# Heavy electron or high barrier?

A thin silica layer sits between two silicon crystals, and electron states from the silicon leak into it from both sides. How quickly they fade depends on the electron's effective mass in the oxide, $m$ (in units of the free-electron mass), and on the barrier height $B$, both of which enter the decay rate $q$:

$$q^2=\frac{m\,(B-e)}{0.0381\ \text{eV nm}^2}$$

Here $e$ is the electron's energy and, like $B$, is counted from the silicon conduction edge. The curves come from a one-band model with constant masses and motion straight across the layer. Suppose its inputs $m$ and $B$ were hidden from you.

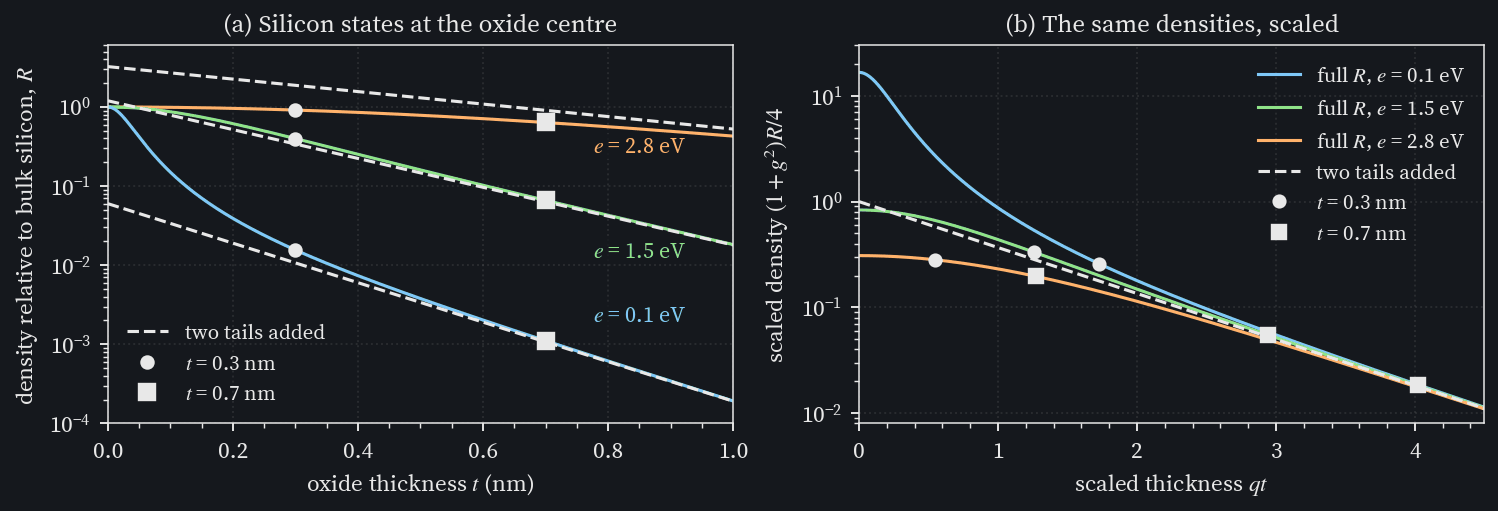

## One slope, two explanations

In panel (a), each dashed line is the sum of two separate tails at the oxide centre and falls as $e^{-qt}$. The lowest one, for 0.1 eV, drops from about 0.060 at $t=0$ to 0.00019 at 1 nm:

$$q=\frac{\ln(0.060/0.00019)}{1\ \text{nm}}\approx5.76\ \text{nm}^{-1}$$

A 5 % reading error at each end, combined in quadrature, gives ±0.07 nm⁻¹.

This slope fixes only the product $m(B-e)\approx1.26$ eV. A mass of 0.42 with a 3.1 eV barrier fits, and so does a mass of 0.30 with a 4.3 eV barrier.

## A second energy decides

At $e=2.8$ eV the two explanations separate, because the electron is close to the top of one barrier and far below the other. Between 0 and 1 nm, the tails should fall by a factor of

- about 6 for the heavier electron and lower barrier;
- about 31 for the lighter electron and higher barrier.

Read the two ends of the uppermost dashed line and take their ratio. Its logarithm gives $q\approx1.8\pm0.07$ nm⁻¹, which settles the choice. The two slopes together now give both hidden inputs:

$$m\approx0.0381\times\frac{5.76^2-1.8^2}{2.8-0.1}\approx0.42\pm0.01$$

$$B\approx2.8+\frac{0.0381\times1.8^2}{0.42}\approx3.09\pm0.03\ \text{eV}$$

## Planning the calculation

A new calculation would deliver the full density, the solid curves, so its layers must be thick enough for the slope to equal $q$. Panel (b) sets the condition: follow the orange curve until it runs along the dashed line, at $qt\approx4$. For 0.1 eV that means $t\approx0.7$ nm, but for 2.8 eV about 2.2 nm, well beyond the right edge of panel (a). Compute two thicknesses above that limit at each energy.

For an atomistic calculation, replace 2.8 eV by 1.5 eV, since the real silicon band towards the zone centre ends between 2 and 3 eV above its minimum. The rival predictions are then $q=4.2$ and 4.7 nm⁻¹. Add a third energy between the two: if $q^2$ plotted against $e$ bends, the oxide mass is not constant.